# Absorption in mosaic plates: limits and scaling

## Premises and dimensions

**Student:** Reflection from a plate saturates with thickness, while transmission passes through a maximum. How can one crystal with one attenuation coefficient do both?

**Lecturer:** It is one integral with two different path lengths. Take a laterally unbounded plate of thickness $t$ with parallel faces, made of small mosaic blocks that scatter kinematically and add in intensity. A monochromatic beam of power $P_0$ falls wholly on the plate, the rays are straight, the plate normal lies in the plane of diffraction, and the whole diffracted beam is collected. Along a path $\ell$ each beam is attenuated by $e^{-\mu\ell}$.

At a rocking angle $\Delta$ from the Bragg angle $\theta$, with $0<\theta<\pi/2$, the fraction of power diffracted per unit path is $\sigma=QW(\Delta)$. Here $W$ is the distribution of block orientations, normalised to unit area, and $Q$ is the integrated reflecting power per unit path, including the structure, polarisation and thermal factors. We hold the path lengths fixed across the width of $W$ and work to first order in $Q$, so diffraction depletes neither beam. With $P_h$ the emerging diffracted power and $\Delta$ in radians, the integrated reflection is

$$\rho=\frac{1}{P_0}\int P_h\,d\Delta .$$

**Student:** That leaves $Q$, $\mu$, $t$, a mosaic width and the beam angles. Where is the scaling?

**Lecturer:** $Q$ and $\mu$ are inverse lengths and $\rho$ is dimensionless, so the three dimensional quantities enter through two groups, $Q/\mu$ and $\mu t$. First order in $Q$ fixes the dependence on the first group, and the mosaic width drops out because $W$ integrates to one. Hence

$$\rho=\frac{Q}{\mu}\,f(\mu t,\text{angles}).$$

Every crossover thickness is therefore $1/\mu$ times a function of the angles, and every plateau or maximum in $t$ is $Q/\mu$ times another.

## The two integrals

**Student:** Dimensions cannot tell a plateau from a maximum. You still need $f$.

**Lecturer:** Let $\gamma_0$ and $\gamma_h$ be the magnitudes of the cosines between the plate normal and the incident and diffracted beams. A layer $dz$ at depth $z$ offers a path $dz/\gamma_0$ and contributes $Q\,dz/\gamma_0$ before attenuation. In reflection, the Bragg case, the ray returns through the entrance face after a total path $z/\gamma_0+z/\gamma_h$:

$$\rho_R=\frac{Q}{\gamma_0}\int_0^t e^{-z/\Lambda}dz=\frac{Q}{\mu}\,\frac{\gamma_h}{\gamma_0+\gamma_h}\left(1-e^{-t/\Lambda}\right),\qquad \Lambda=\frac{\gamma_0\gamma_h}{\mu(\gamma_0+\gamma_h)}. \tag{1}$$

In transmission, the Laue case, it leaves through the far face after a path $z/\gamma_0+(t-z)/\gamma_h$. Integrating about the midplane gives

$$\rho_T=\frac{Qt}{\gamma_0}\,e^{-u}\,\frac{\sinh v}{v},\qquad u=\frac{\mu t}{2}\left(\frac1{\gamma_0}+\frac1{\gamma_h}\right),\quad v=\frac{\mu t}{2}\left(\frac1{\gamma_0}-\frac1{\gamma_h}\right). \tag{2}$$

Define the absorption factor $A$ as $\rho$ divided by its unattenuated value $Qt/\gamma_0$. For symmetric reflection the lattice planes are parallel to the faces, $\gamma_0=\gamma_h=\sin\theta$, and

$$\rho_B=\frac{Q}{2\mu}\left(1-e^{-x}\right),\qquad A_B=\frac{1-e^{-x}}{x},\qquad x=\frac{2\mu t}{\sin\theta}. \tag{3}$$

For symmetric transmission they are perpendicular to the faces, $\gamma_0=\gamma_h=\cos\theta$, $v=0$, and

$$\rho_L=Qt\sec\theta\,e^{-\mu t\sec\theta}=\frac{Q}{\mu}\,y\,e^{-y},\qquad A_L=e^{-y},\qquad y=\frac{\mu t}{\cos\theta}. \tag{4}$$

## Thin and thick plates

**Student:** Equation (3) has $\mu$ in the denominator. Does a transparent crystal reflect infinitely strongly?

**Lecturer:** At fixed $t$, small $\mu$ means small $x$, and the bracket vanishes with it. The expansions are

$$\rho_B=\frac{Qt}{\sin\theta}\left(1-\frac x2+\frac{x^2}{6}-\dots\right),\qquad \rho_L=\frac{Qt}{\cos\theta}\left(1-y+\frac{y^2}{2}-\dots\right).$$

Both start in proportion to the illuminated volume. In both, the leading relative correction is minus $\mu$ times the mean path, which is $t/\sin\theta$ in reflection and $t/\cos\theta$ in transmission.

For large $x$, $\rho_B$ approaches $Q/2\mu$ with a relative deficit $e^{-x}$. The thin and thick asymptotes cross at $x=1$, that is at

$$t_B=\frac{\sin\theta}{2\mu},$$

and a fraction $p$ of the plateau is reached at $t=-t_B\ln(1-p)$. Your divergence comes from taking $t\to\infty$ first: the thickness needed to reach the plateau grows as $1/\mu$ too.

**Student:** Then why does transmission have no plateau? Added metal still scatters.

**Lecturer:** In reflection, a layer added at the back leaves the paths from all earlier layers unchanged. In symmetric transmission every path has length $t/\cos\theta$, so the new layer attenuates the signal of all the others. Thus $A_B$ falls as $1/x$, while $A_L$ falls exponentially. The derivative of $ye^{-y}$ is $(1-y)e^{-y}$, which places the maximum at

$$t_L=\frac{\cos\theta}{\mu},\qquad \rho_L^{\max}=\frac{Q}{e\mu}.$$

That is $2/e$, or 0.736, of the reflection plateau for the same $Q$.

**Student:** With an exponential in it, must I not hit that thickness closely?

**Lecturer:** Expand about the maximum:

$$\frac{\rho_L}{\rho_L^{\max}}=ye^{1-y}=1-\frac{(y-1)^2}{2}+\frac{(y-1)^3}{3}-\dots$$

The loss is of second order, and the cubic term makes a small excess of thickness less costly than an equal shortfall. Solving $ye^{1-y}=1/2$ gives $y=$ 0.232 and 2.68, so the signal stays above half its maximum over a factor of 11.5 in thickness.

**Student:** So if my foil is too thin, I should raise $\mu$ until $y=1$.

**Lecturer:** No. At fixed $Q$, $t$ and $\theta$ we have $\partial\rho_L/\partial\mu=-\rho_L\,t\sec\theta$, which is negative. The maximum in $t$ exists because thickness adds scattering volume as well as attenuation, whereas $\mu$ adds no volume.

## The Bragg angle

**Student:** Both crossover thicknesses are of order $1/\mu$. Why keep two?

**Lecturer:** Their ratio is $t_L/t_B=2\cot\theta$, which takes every positive value and equals one at $\tan\theta=2$. For small $\theta$,

$$t_B\simeq\frac{\theta}{2\mu}\left(1-\frac{\theta^2}{6}\right),\qquad t_L\simeq\frac1\mu\left(1-\frac{\theta^2}{2}\right),$$

so there is a wide range $t_B\ll t\ll t_L$ in which a plate is thick for reflection and thin for transmission. Near backscattering, with $\delta=\pi/2-\theta$ small, the order reverses:

$$t_B\simeq\frac{1}{2\mu}\left(1-\frac{\delta^2}{2}\right),\qquad t_L\simeq\frac{\delta}{\mu}\left(1-\frac{\delta^2}{6}\right).$$

**Student:** Since $2/e<1$, does reflection win at every thickness?

**Lecturer:** Compare two plates with the same $t$, $Q$, $\mu$ and $\theta$, one cut for each geometry. Using $x=2y\cot\theta$,

$$\frac{\rho_L}{\rho_B}=\frac{2ye^{-y}}{1-e^{-2y\cot\theta}}=\tan\theta\;e^{-y(1-\cot\theta)}\,\frac{y\cot\theta}{\sinh(y\cot\theta)}.$$

For $\theta\le\pi/4$ the denominator of the first form is at least $1-e^{-2y}$. The ratio is then at most $y/\sinh y<1$, and reflection wins at every thickness. For $\theta>\pi/4$ the second form falls monotonically from $\tan\theta>1$ to zero, so transmission wins below a single crossing. Just above $\pi/4$ the logarithm of the ratio is $2(\theta-\pi/4)-y^2/6$ to leading order, and the crossing lies at $y\simeq\sqrt{12(\theta-\pi/4)}$.

## Tilted planes

**Student:** All of that assumes a symmetric cut. What does a small miscut do?

**Lecturer:** In reflection, let the beam enter at the glancing angle $\theta+\alpha$ and leave at $\theta-\alpha$, with $|\alpha|<\theta$. Then $\gamma_0=\sin(\theta+\alpha)$, $\gamma_h=\sin(\theta-\alpha)$, and their sum is $2\sin\theta\cos\alpha$. For $t\gg\Lambda$, equation (1) becomes

$$\rho_\infty=\frac{Q}{2\mu}\left(1-\tan\alpha\cot\theta\right). \tag{5}$$

A small tilt changes the signal by the fraction $-\alpha\cot\theta$, so at small Bragg angles the scale for $\alpha$ is $\theta$ itself. At grazing incidence, with $\psi=\theta+\alpha\to0$, and at grazing exit, with $\psi'=\theta-\alpha\to0$, the limits are respectively

$$\rho_\infty\simeq\frac{Q}{\mu}\left(1-\frac{\psi}{\sin2\theta}\right),\qquad \rho_\infty\simeq\frac{Q}{\mu}\,\frac{\psi'}{\sin2\theta}.$$

At grazing incidence the sampled depth shrinks to $\Lambda\simeq\psi/\mu$. The attenuation on the way out then vanishes with $\psi$, which is why the symmetric value doubles.

**Student:** But reversing the rays turns $\alpha$ into $-\alpha$ and changes (5). Doesn't that violate reciprocity?

**Lecturer:** $\rho$ is normalised to the incident power. For a given incident intensity and a given illuminated area of surface, that power is proportional to $\gamma_0$. The diffracted signal is then proportional to $\gamma_0\rho_\infty=Q\Lambda$, and $\Lambda$ is unchanged when the two beams are exchanged.

**Student:** Is transmission just as sensitive to tilt?

**Lecturer:** Tilt the planes by $\beta$ from the plate normal, so that $\gamma_0=\cos(\theta+\beta)$ and $\gamma_h=\cos(\theta-\beta)$, with $|\beta|<\pi/2-\theta$. Then

$$u=\frac{\mu t\cos\theta\cos\beta}{\cos^2\theta-\sin^2\beta},\qquad v=ku,\qquad k=\tan\theta\tan\beta .$$

Both $u$ and $\sinh v/v$ are even in $\beta$, so the first-order change in (2) comes from $1/\gamma_0$:

$$\rho_T=\rho_L\left[1+\beta\tan\theta+O(\beta^2)\right].$$

For equal tilts, this fractional change is $\tan^2\theta$ times that of the thick reflecting plate in magnitude. As a function of thickness, $\rho_T$ is proportional to $e^{-u}\sinh(ku)/k$. Its maximum satisfies $\tanh(ku)=k$, so

$$u_{\max}=\frac{\operatorname{artanh}k}{k}=1+\frac{k^2}{3}+\dots$$

For small $|v|$ the spread of path lengths contributes the factor $1+v^2/6$. For large $|v|$, write (2) as

$$\rho_T=\frac{Q}{\mu}\,\frac{\gamma_h}{|\gamma_h-\gamma_0|}\,e^{-\mu t/\max(\gamma_0,\gamma_h)}\left(1-e^{-2|v|}\right).$$

The prefactor $t$ has gone, and the shortest path sets the decay. The crossover, $|v|=1$, lies at $u=1/|k|$.

## The mosaic width

**Student:** You removed the mosaic width by working to first order in $Q$. What is the small parameter behind that step?

**Lecturer:** We can find it in symmetric transmission by letting the direct power $P$ and the diffracted power $P_h$ exchange along $\ell=z/\cos\theta$:

$$\frac{dP}{d\ell}=-(\mu+\sigma)P+\sigma P_h,\qquad \frac{dP_h}{d\ell}=-(\mu+\sigma)P_h+\sigma P .$$

The sum decays at the rate $\mu$ and the difference at the rate $\mu+2\sigma$. With $P=P_0$ and $P_h=0$ at the entrance,

$$\frac{P_h}{P_0}=\frac12e^{-\mu\ell}\left(1-e^{-2\sigma\ell}\right)=e^{-\mu\ell}\left(\sigma\ell-\sigma^2\ell^2+\dots\right). \tag{6}$$

Take $W$ to be Gaussian with standard deviation $\eta$, so that $\int W^2d\Delta=1/(2\sqrt\pi\,\eta)$. Integrating over $\Delta$ at $\ell=t/\cos\theta$ gives

$$\rho=\rho_L\left[1-\varepsilon y+O(\varepsilon^2y^2)\right],\qquad \varepsilon=\frac{Q}{2\sqrt\pi\,\eta\mu}.$$

This loss is secondary extinction. Equation (4) requires $\varepsilon y\ll1$, the crossover lies at $\varepsilon y\sim1$, and for small $\varepsilon$ the maximum moves to $y\simeq1-\varepsilon$.

For $\varepsilon y\gg1$, the peak value of $2\sigma\ell$ is $K=2\sqrt2\,\varepsilon y$. The factor $1-e^{-2\sigma\ell}$ is then close to one for $|\Delta|<\eta\sqrt{2\ln K}$ and drops to zero across an edge of relative width of order $1/\ln K$. To leading order $\rho\simeq e^{-y}\eta\sqrt{2\ln K}$, and the proportionality to $Q$ is lost.

## Numbers for a model foil

**Student:** Where does an aluminium foil in Mo K$\alpha$ radiation fall among these regimes?

**Lecturer:** Represent it by a model wiring metal in the form of one mosaic crystal. Assume a wavelength $\lambda=$ 0.71 Å, a plane spacing $d=$ 2.0 Å, $\mu=$ 14 cm$^{-1}$, $Q=$ 0.02 cm$^{-1}$ and $\eta=$ 0.5°. The results belong to this model.

Bragg's law, $\lambda=2d\sin\theta$, gives $\theta=$ 10.2°. In transmission the best thickness is $t_L=$ 0.703 mm, where $\rho_L=$ 5.26 × 10⁻⁴ rad, and the half-maximum range runs from 0.163 to 1.88 mm. In reflection $t_B=$ 0.0634 mm, the plateau is 7.14 × 10⁻⁴ rad, and a fraction 0.99 of it is reached at 0.292 mm. From a thin film to a thick plate, (3) and (4) give:

| $t$ (mm) | $y$ | $A_L$ | $\mu\rho_L/Q$ | $x$ | $A_B$ | $\mu\rho_B/Q$ |
|---|---|---|---|---|---|---|
| 0.001 | 0.00142 | 0.999 | 0.00142 | 0.0158 | 0.992 | 0.00783 |
| 0.1 | 0.142 | 0.867 | 0.123 | 1.58 | 0.503 | 0.397 |
| 0.7 | 0.996 | 0.369 | 0.368 | 11.0 | 0.0906 | 0.500 |
| 3 | 4.27 | 0.0140 | 0.0598 | 47.3 | 0.0211 | 0.500 |

**Student:** So the foil of 0.1 mm is past the reflection crossover but short of the transmission maximum. How much do tilt and extinction change these values?

**Lecturer:** That foil gives a fraction 0.335 of the maximum transmitted reflection. A tilt of 5° in the positive sense multiplies the reflection plateau by 0.515. The same tilt multiplies the transmitted reflection at $t_L$ by 1.016, and it places the crossover $|v|=1$ at $u=$ 63.4, far beyond the maximum.

The extinction parameter is $\varepsilon=$ 0.0462. At $t_L$ the first-order loss is therefore 4.62 %, and integrating (6) without expansion gives 4.46 %. For the foil of 0.1 mm in transmission, extinction removes 0.657 % to first order, less than the 13.3 % removed by absorption.

How do the two geometries compare over the whole range from a thin film to a thick plate? The plot shows $\mu\rho/Q$ from (3) and (4) against $t$, for symmetric cuts without extinction, at $\mu=$ 14 cm$^{-1}$ and $\theta=$ 10.2°. Reflection is the stronger at every thickness and levels off at $1/2$ beyond $t_B=$ 0.0634 mm, while transmission peaks at $1/e$ at $t_L=$ 0.703 mm and then falls towards zero.

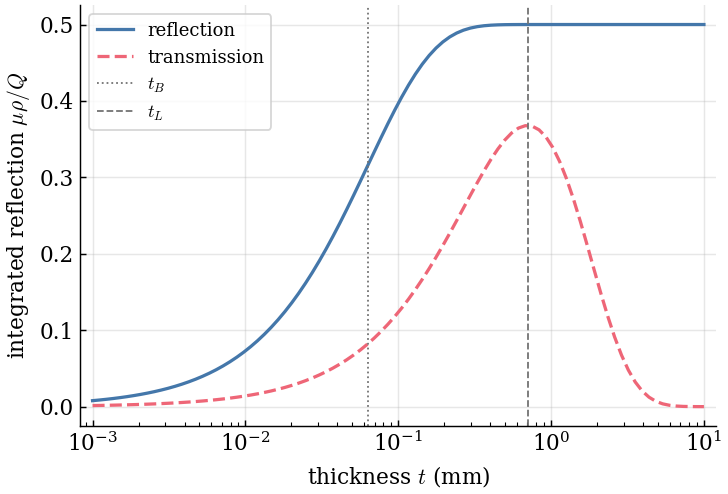

